## The counter-rotating field behind the Rabi chevron

A linearly oscillating field is the sum of two fields that rotate in opposite senses. The Rabi chevron follows when one of them is dropped. This section keeps it and derives the correction of first order in the ratio of drive strength to drive frequency.

### Where the assumption enters

Let the static field $B_0$ point along $z$ and the drive $B_1\cos(\omega t+\varphi)$ along $x$, with $B_1$ the peak amplitude. For an electron spin with $g>0$ the Hamiltonian is $H=\tfrac12 g\mu_B\,\mathbf B\cdot\boldsymbol\sigma$, so that

$$
\frac{H}{\hbar}=\frac{\omega_0}{2}\sigma_z+\Omega\cos(\omega t+\varphi)\,\sigma_x,\qquad
\omega_0=\frac{g\mu_BB_0}{\hbar},\qquad \Omega=\frac{g\mu_BB_1}{2\hbar}.
$$

The spin starts in the lower state $|\!\downarrow\rangle$, and $P(t)$ is the probability of finding it in $|\!\uparrow\rangle$. Write $\Delta=\omega-\omega_0$, $\sigma_+=|\!\uparrow\rangle\langle\downarrow\!|$ and $\sigma_-=\sigma_+^\dagger$. In the frame defined by $|\psi\rangle=e^{-i(\omega t+\varphi)\sigma_z/2}|\phi\rangle$ the Hamiltonian becomes $\hbar(H_0+V)$ with

$$
H_0=-\frac{\Delta}{2}\sigma_z+\frac{\Omega}{2}\sigma_x,\qquad
V=\frac{\Omega}{2}\left(\sigma_+e^{i\theta}+\sigma_-e^{-i\theta}\right),\qquad \theta=2\omega t+2\varphi .
$$

The constant term $\Omega\sigma_x/2$ comes from the component that rotates with the spin, and $V$ from the other component. The rotating-wave approximation sets $V=0$. The evolution under $H_0$ then gives the chevron

$$
P_0(t)=\frac{\Omega^2}{\Omega^2+\Delta^2}\,\sin^2\!\left(\frac{\sqrt{\Omega^2+\Delta^2}\;t}{2}\right),
$$

which is even in $\Delta$ and independent of $\varphi$.

### Keeping the second component

Take $\Omega\ll\omega$, $|\Delta|$ at most of order $\Omega$, and $\Omega t$ of order one. Remove $V$ to leading order by a further change of frame, $|\phi\rangle=e^{-iK(t)}|\chi\rangle$. The generator of the motion of $|\chi\rangle$ is

$$
H'=H_0+V+i[K,H_0+V]-\dot K-\frac{i}{2}[K,\dot K]+\dots
$$

The choice $\dot K=V$ with zero mean gives

$$
K=\frac{\Omega}{4i\omega}\left(\sigma_+e^{i\theta}-\sigma_-e^{-i\theta}\right),\qquad
H'=H_0+i[K,H_0]+\frac{i}{2}[K,V]+O\!\left(\frac{\Omega^3}{\omega^2}\right).
$$

The term $i[K,H_0]$ is of order $\Omega^2/\omega$ and oscillates at $2\omega$ with zero mean. Its integral over time is therefore of order $\Omega^2/\omega^2$, beyond the order kept. The last commutator is constant, because the phases cancel:

$$
\frac{i}{2}[K,V]=\frac{\Omega^2}{8\omega}\,\sigma_z .
$$

Adding it to $H_0$ replaces the detuning $\Delta$ by

$$
q=\Delta-\delta,\qquad \delta=\frac{\Omega^2}{4\omega}.
$$

This is the Bloch–Siegert shift. To this order the resonance of the effective Hamiltonian lies at $\omega=\omega_0+\Omega^2/(4\omega_0)$, above $\omega_0$.

### The probability to the same order

The shift is not the whole correction, since the change of frame also acts on the initial and final states. Let $U$ be the evolution under the shifted Hamiltonian, and set

$$
\Gamma=\sqrt{\Omega^2+q^2},\qquad s=\sin\frac{\Gamma t}{2},\qquad C=\cos\frac{\Gamma t}{2}.
$$

Its matrix elements are

$$
U_{\uparrow\downarrow}=-\frac{i\Omega s}{\Gamma},\qquad
U_{\uparrow\uparrow}=C+\frac{iqs}{\Gamma},\qquad
U_{\downarrow\downarrow}=C-\frac{iqs}{\Gamma}.
$$

Expanding $\langle\uparrow\!|e^{-iK(t)}Ue^{iK(0)}|\!\downarrow\rangle$ to first order in $K$ gives the amplitude

$$
A=U_{\uparrow\downarrow}+\frac{\Omega}{4\omega}\left(e^{2i\varphi}U_{\uparrow\uparrow}-e^{i\theta}U_{\downarrow\downarrow}\right).
$$

Its squared modulus, to the same order, is

$$
P(t)=\frac{\Omega^2}{\Gamma^2}s^2+\frac{\Omega^2 s}{2\omega\Gamma}
\left\{C\,[\sin\theta-\sin2\varphi]-\frac{qs}{\Gamma}\,[\cos\theta+\cos2\varphi]\right\}.
$$

The first term is the chevron centred at $\Delta=\delta$. The second depends on the phase of the drive at the start and at the end of the pulse. If $\varphi$ is distributed uniformly from one pulse to the next, every term in braces averages to zero, which leaves

$$
\overline{P}(t)=\frac{\Omega^2}{\Omega^2+(\Delta-\delta)^2}\,
\sin^2\!\left(\frac{\sqrt{\Omega^2+(\Delta-\delta)^2}\;t}{2}\right).
$$

For a fixed phase and $\Delta=0$, the shift changes $P$ in second order alone, and

$$
P(t)=\sin^2\frac{\Omega t}{2}+\frac{\Omega}{4\omega}\sin(\Omega t)\,[\sin(2\omega t+2\varphi)-\sin2\varphi].
$$

The correction is bounded in magnitude by $\Omega/(2\omega)$. It vanishes at $\Omega t=\pi$, so the flip probability of a resonant half-turn that starts in $|\!\downarrow\rangle$ has no first-order error.

### Size for a donor electron at 1.5 T

Model the electron of a $^{31}$P donor in silicon as a single spin with an assumed $g=$ 2, and leave out its hyperfine coupling to the nucleus. Let the assumed drive amplitude be $B_1=$ 0.1 mT. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $\omega_0/2\pi$ | 42.0 GHz |
| $\Omega/2\pi$ | 1.40 MHz |
| Half-turn time $\pi/\Omega$ | 357 ns |
| Shift $\delta/2\pi$ at $\omega=\omega_0$ | 11.7 Hz |
| Shift relative to drive strength, $\delta/\Omega$ | 8.33 × 10⁻⁶ |
| Bound on the phase-dependent term at $\Delta=0$, $\Omega/(2\omega_0)$ | 1.67 × 10⁻⁵ |

The two relative sizes follow from the fields alone:

$$
\frac{\delta}{\Omega}=\frac{B_1}{8B_0},\qquad \frac{\Omega}{2\omega_0}=\frac{B_1}{4B_0}.
$$

The factor $g$ cancels, so its assumed value affects the frequencies in the table but neither ratio.

The effect of the shift on the phase-averaged chevron is $-\delta\,\partial P_0/\partial\Delta$ to first order. At $t=\pi/\Omega$ and $\Delta=\Omega/2$, on the upper flank of the central maximum, this raises the flip probability by 6.85 × 10⁻⁶. At $\Delta=-\Omega/2$ it lowers the probability by the same amount, because $P_0$ is even in $\Delta$. The counter-rotating field thus makes the averaged chevron unsymmetrical about $\omega_0$.

The change in the averaged flip probability passes through zero at $\Delta=0$, with a positive peak on the upper flank of the central maximum and an equal negative one on the lower flank. The curve shows $-\delta\,\partial P_0/\partial\Delta$ against $\Delta/\Omega$ at the fixed time $t=\pi/\Omega$, for $B_0=$ 1.5 T and $B_1=$ 0.1 mT, with $\delta$ taken at $\omega=\omega_0$.

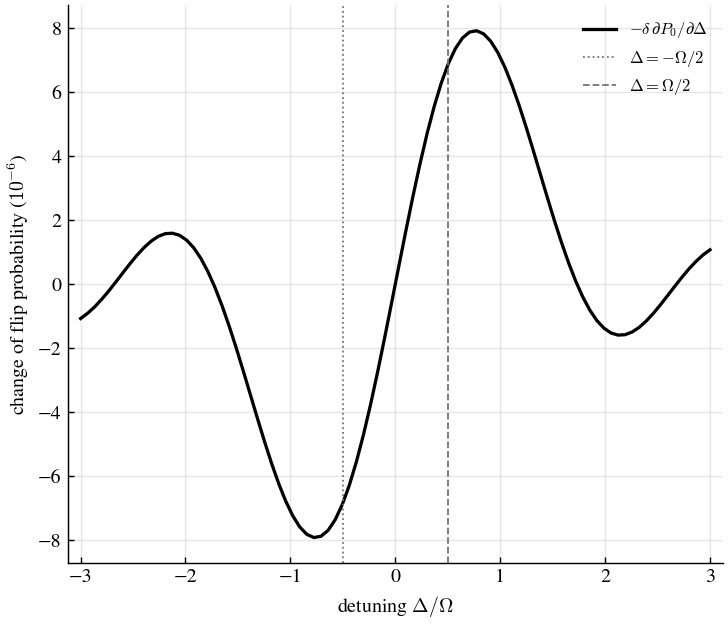

The ratio also gives the drive at which the shift reaches a chosen fraction of $\Omega$. For $\delta/\Omega=$ 1 %, the leading-order formula requires $B_1=8B_0\,\delta/\Omega=$ 120 mT. This is 1200 times the amplitude assumed above. At that assumed amplitude, both relative corrections in the table are below one part in ten thousand.